# Estimating a response ratio from two error spikes

In $GW$ calculations, a plasmon-pole model replaces each element of the inverse dielectric matrix by a single pole. Take a constructed element with two poles, whose frequency-dependent part at imaginary frequency $iE$ is

$$A(E)=-\frac{b_1}{0.4^2+E^2}-\frac{b_2}{0.8^2+E^2}\quad(E\text{ in Ha}).$$

The one-pole model $A_{mod}$ is matched to it at $E=0$ and at $E=E_0$. The figure shows the model's error at one fixed point, $E=0.5$ Ha, as $E_0$ is varied.

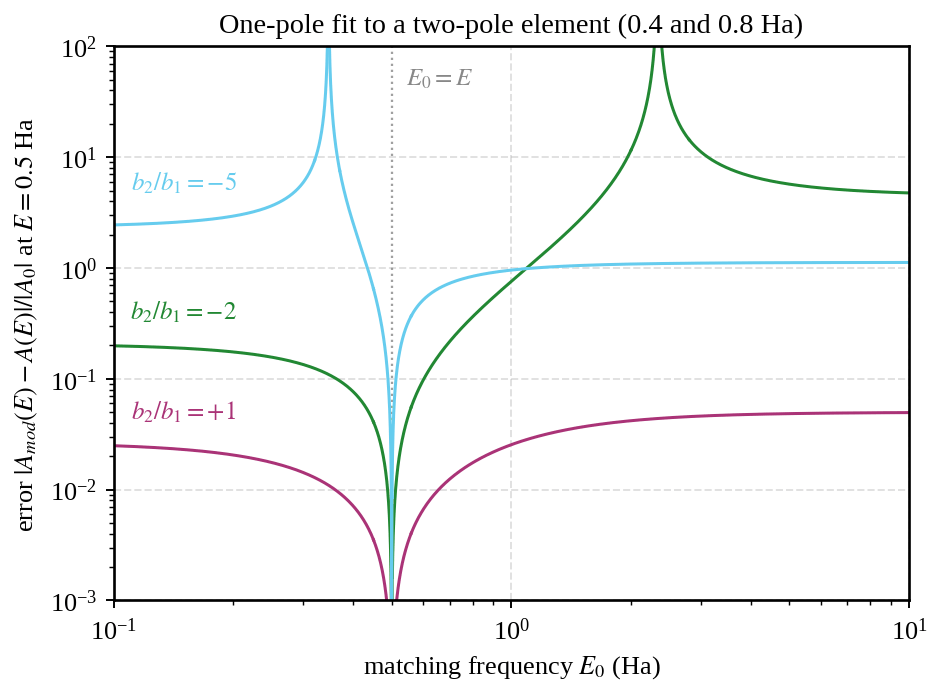

**The dip.** At the dotted line the test point is itself a matching point, so the error vanishes for every curve.

**The spikes.** The exact $A$ is finite at every real $E$, so a spike means that the model diverges at 0.5 Ha. With $A_0=A(0)$ and $r=A(E_0)/A_0$, the model makes $1/A_{mod}$ a straight line in $E^2$:

$$\frac{A_0}{A_{mod}(E)}=1+\left(\frac1r-1\right)\frac{E^2}{E_0^2}.$$

Setting this to zero at $E=0.5$ Ha gives

$$r=\frac{1}{1-(E_0/0.5)^2}.$$

The position of a spike therefore gives a ratio of exact response values, which is plotted nowhere.

- Left spike, $E_0=0.35\pm0.01$ Ha: $r=1/(1-0.49)\approx2.0\pm0.1$.
- Right spike, $E_0=2.3\pm0.1$ Ha: $r=1/(1-21.16)\approx-0.050\pm0.005$.

**The sides.** The spikes look alike but record different events. On the left, the exact element has about doubled between $E=0$ and $E_0$, and the model extrapolates that growth into a divergence beyond $E_0$. On the right, the element has changed sign and kept a twentieth of its size. A single pole has no zero to pass through, so the model changes sign by diverging between its matching points.

**The curve without a spike.** Read the sign in its label. It gives both terms of $A$ the same sign, so they can't cancel. Each term shrinks as $E$ grows, so their sum shrinks too and never changes sign: $0<r<1$. The formula for $r$ can't give such a value for any $E_0>0$, and the spike has nowhere to appear.